Mean cross-chamber T² as a matching measure

Premises and conventions

I describe each wafer by a column vector x of p sensor readings. A superscript ᵀ denotes the transpose, E the expectation, tr the trace and I the unit matrix. Wafers from chamber A have mean μ_A and covariance S_A. Wafers from chamber B have mean μ_B and covariance S_B. These are population quantities, and I take them as known. I assume finite second moments and a positive definite S_A, so that S_A⁻¹ exists. No normal distribution is assumed.

The offset is d = μ_B − μ_A. The score of any wafer against chamber A is

T²_A(x) = (x − μ_A)ᵀ S_A⁻¹ (x − μ_A).

I call the chambers matched when μ_B = μ_A and S_B = S_A. This is a match in the first two moments. The quantity I want is the mean score of B wafers on A's scale:

M_AB = E[T²_A(x)], with x drawn from chamber B.

Step 1. The second moment about the wrong centre

I put r = x − μ_A and split it as r = (x − μ_B) + d. Then

r rᵀ = (x − μ_B)(x − μ_B)ᵀ + (x − μ_B)dᵀ + d(x − μ_B)ᵀ + d dᵀ.

For B wafers the expectation of the first term is S_B. The two middle terms average to zero because E[x − μ_B] = 0 and d is fixed. Hence

E[r rᵀ] = S_B + d dᵀ.

Step 2. The mean score

The score is a scalar, so it equals its own trace. Cyclic permutation under the trace gives

rᵀ S_A⁻¹ r = tr(S_A⁻¹ r rᵀ).

Trace and expectation are both linear, so I can exchange them:

M_AB = tr(S_A⁻¹ E[r rᵀ]) = tr(S_A⁻¹ S_B) + tr(S_A⁻¹ d dᵀ).

One more cyclic permutation turns the last trace into a scalar:

M_AB = tr(S_A⁻¹ S_B) + dᵀ S_A⁻¹ d.   (result)

The first term carries the spread of chamber B, and the second carries its offset. For matched chambers the first term is tr(I) = p and the second is zero, so M_AB = p.

If I average the scores of n wafers from B, the expectation of that average is again M_AB, by linearity. This holds even when the wafers are correlated with one another.

Step 3. Independence of sensor units

Suppose I replace x by Fx + f, with F an invertible matrix and f a fixed vector. Then d becomes Fd, and each covariance S becomes F S Fᵀ. The two terms transform as

tr[(F S_A Fᵀ)⁻¹ F S_B Fᵀ] = tr[(Fᵀ)⁻¹ S_A⁻¹ S_B Fᵀ] = tr(S_A⁻¹ S_B),

(Fd)ᵀ (F S_A Fᵀ)⁻¹ Fd = dᵀ S_A⁻¹ d.

So M_AB does not depend on the units or zero points of the sensors.

Step 4. What a value of p does and does not prove

To see the content of the result, I choose coordinates in which both covariances are diagonal. Let S_A^(−1/2) be the symmetric inverse square root of S_A. The matrix S_A^(−1/2) S_B S_A^(−1/2) is symmetric, so it can be written QΛQᵀ with Q orthogonal and Λ diagonal. I set C = Qᵀ S_A^(−1/2). Then

C S_A Cᵀ = I, C S_B Cᵀ = Λ, CᵀC = S_A⁻¹.

With λ_i the diagonal entries of Λ and b = Cd, the result becomes

M_AB = Σ_i (λ_i + b_i²).

Each λ_i is the variance of B divided by that of A along one coordinate, and b_i is the offset there in units of A's standard deviation.

The sum shows that M_AB = p does not imply a match. Take S_B = (1 − ε)S_A with 0 < ε < 1, and an offset for which dᵀ S_A⁻¹ d = pε. Then M_AB = p(1 − ε) + pε = p, although both the mean and the covariance differ. A tighter spread has hidden the offset. I therefore keep the two terms apart as

spread excess = tr(S_A⁻¹ S_B) − p,
offset excess = dᵀ S_A⁻¹ d.

The spread excess can itself be zero for unequal covariances, since some λ_i may lie above 1 and others below. A test in both directions removes this ambiguity.

Step 5. Scoring in both directions

I now also require S_B to be positive definite, so that every λ_i > 0. Exchanging the chambers in the result changes d to −d, which leaves the quadratic form unchanged in sign:

M_BA = tr(S_B⁻¹ S_A) + dᵀ S_B⁻¹ d.

From C S_B Cᵀ = Λ I get S_B⁻¹ = Cᵀ Λ⁻¹ C, and from C S_A Cᵀ = I I get S_A = C⁻¹(Cᵀ)⁻¹. Therefore tr(S_B⁻¹ S_A) = Σ_i 1/λ_i. I define the two-way excess J = M_AB + M_BA − 2p. Since λ + 1/λ − 2 = (λ − 1)²/λ,

J = Σ_i (λ_i − 1)²/λ_i + dᵀ(S_A⁻¹ + S_B⁻¹)d.

Neither part can be negative. If J = 0, every λ_i equals 1, so C S_B Cᵀ = C S_A Cᵀ and S_B = S_A because C is invertible. The quadratic form is positive definite, so d = 0 as well. Conversely, matched chambers give J = 0. Thus J vanishes if and only if the chambers are matched in mean and covariance.

Step 6. A cable-loss model for twin PECVD oxide chambers

I now specialise to twin chambers that run the same recipe and differ in their RF cables. Let P_g be the generator power and P the power delivered to the discharge. The cable loss in decibels is L = 10 log₁₀(P_g/P). I take the cable as the sole loss in the RF path. With a fixed reference power P_0, w = ln(P_g/P_0), u = ln(P/P_0) and κ = (ln 10)/10,

u = w − κL.

Each sensor reading is divided by a fixed reference reading, and its logarithm is taken as x_i. I assume the linear response

x = a + g u + e.

Here a and g are fixed vectors common to both chambers, with g not zero. The noise e has mean zero and the diagonal covariance D, whose entries s_i² are positive. In both chambers w has the same mean and the variance σ² > 0. The loss is constant at L_A in chamber A. In chamber B it varies from wafer to wafer about the mean L_B with standard deviation ℓ. I take w, L and e as mutually independent.

The mean log power in B minus that in A is δ = −κ(L_B − L_A), which gives d = δg. The variance of u is σ² in A and σ² + τ² in B, with τ = κℓ. The covariances follow:

S_A = D + σ² g gᵀ,
S_B = S_A + τ² g gᵀ.

A constant difference in cable loss thus appears in the offset alone, because the readings are logarithmic. A fluctuating loss changes the covariance.

To evaluate the result I need K = gᵀ S_A⁻¹ g. With G = gᵀ D⁻¹ g = Σ_i g_i²/s_i²,

S_A D⁻¹ g = g + σ² g (gᵀ D⁻¹ g) = (1 + σ²G) g.

Multiplying by S_A⁻¹ and dividing by 1 + σ²G gives S_A⁻¹ g = D⁻¹ g/(1 + σ²G), and so

K = G/(1 + σ²G).

The spread term is tr(S_A⁻¹ S_B) = tr(I) + τ² tr(S_A⁻¹ g gᵀ) = p + τ²K. The offset term is δ²K. Together,

M_AB = p + (τ² + δ²)K.

Since K < 1/σ², the excess M_AB − p stays below (τ² + δ²)/σ² whenever τ and δ are not both zero. Adding sensors of this type raises G and moves K towards 1/σ², but cannot lift the excess past this ceiling. For given τ and δ, the power fluctuation of chamber A sets this ceiling.

For the reverse direction, S_B S_A⁻¹ g = (1 + τ²K) g, which gives gᵀ S_B⁻¹ g = K/(1 + τ²K). Writing S_A = S_B − τ² g gᵀ, I find

M_BA = p + (δ² − τ²)K/(1 + τ²K).

If |δ| = τ > 0, then M_BA = p although the chambers differ. This is the cancellation of Step 4 in a physical model: the wider reference spread of B compensates for the offset. In the other direction M_AB = p + 2τ²K, so the mismatch is visible there.

Numerical illustration

I use three sensors in each chamber: RF voltage amplitude, RF current amplitude and plasma optical emission intensity. I assume a discharge impedance Z that is independent of power and equal in both chambers. For current amplitude |I_RF| and voltage amplitude |V_RF|, P = ½|I_RF|² Re Z and |V_RF| = |Z||I_RF|. Both amplitudes therefore scale as P^(1/2), and their log responses are g_1 = g_2 = 1/2.

All the following inputs are assumed parameters of the model:

- emission response g_3 = 0.8
- noise standard deviations of the log readings: s_1 = 0.004, s_2 = 0.005, s_3 = 0.010
- standard deviation of log generator power: σ = 0.005
- cable loss in chamber A: L_A = 0.20 dB
- mean cable loss in chamber B: L_B = 0.25 dB
- standard deviation of the loss in chamber B: ℓ = 0.02 dB

The loss parameters convert to δ = −0.0115 and τ = 0.00461. The sensor parameters give G = 32025 and K = 1.78 × 10⁴. The two contributions are then

spread excess τ²K = 0.377,
offset excess δ²K = 2.36.

The mean score of B wafers against chamber A is

M_AB = 3 + τ²K + δ²K = 5.73,

compared with 3 for matched chambers. The offset excess is the larger of the two contributions. For these values of τ, δ and σ, the ceiling on the total excess is 6.15, however many sensors of the same type are added.

Scoring A wafers against chamber B gives M_BA = 4.44, which is smaller than M_AB. The two-way excess is J = 4.17.

M_AB rises while M_BA falls as the loss fluctuation ℓ in chamber B grows, plotted here with the mean losses fixed at L_A = 0.20 dB and L_B = 0.25 dB and the sensor parameters and σ as listed above. The two scores coincide at ℓ = 0. At ℓ = 0.05 dB, where τ = |δ|, M_BA passes through the matched value of 3 although the chambers differ, while M_AB lies well above it.

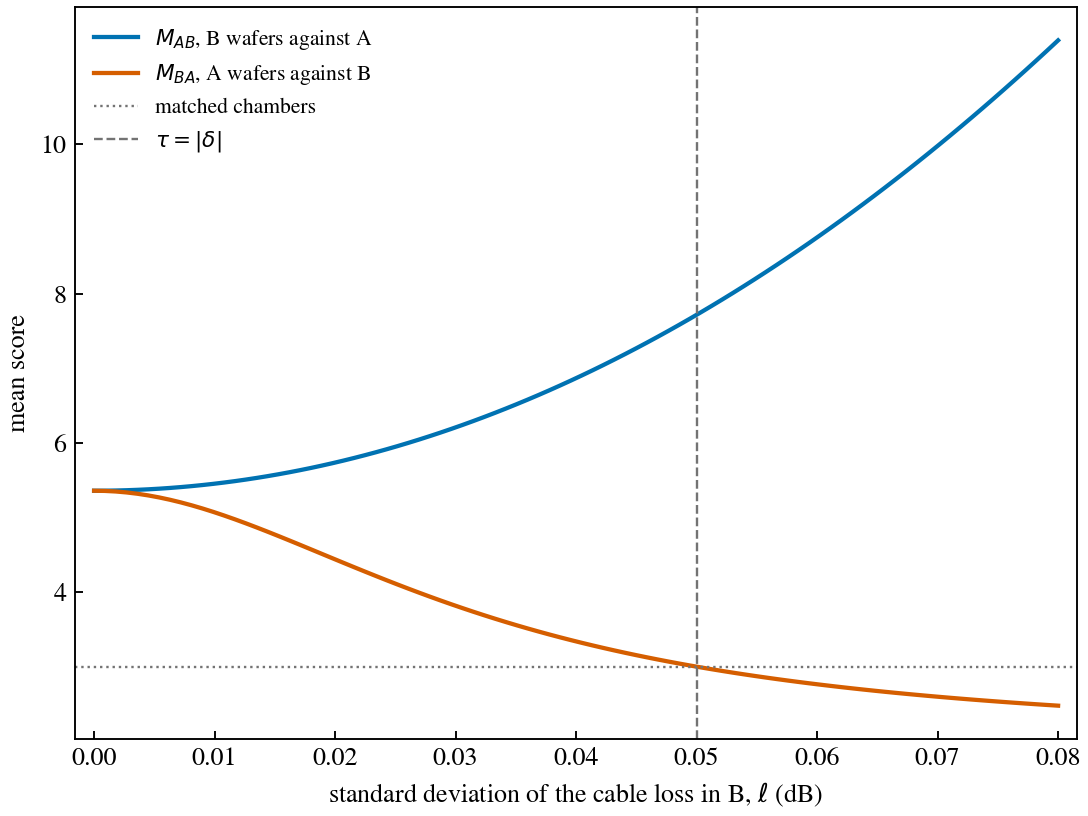

The known difference in mean cable loss gives the correction for the offset. Multiplying the generator power of chamber B by 10^((L_B − L_A)/10) = 1.0116 adds κ(L_B − L_A) to w and sets δ to zero. A constant factor leaves the variance of w unchanged, so the spread excess remains. The mean score of B wafers against A then falls to 3 + τ²K = 3.38. In this model the remaining excess comes from the fluctuating cable loss, and it vanishes when ℓ is brought to zero.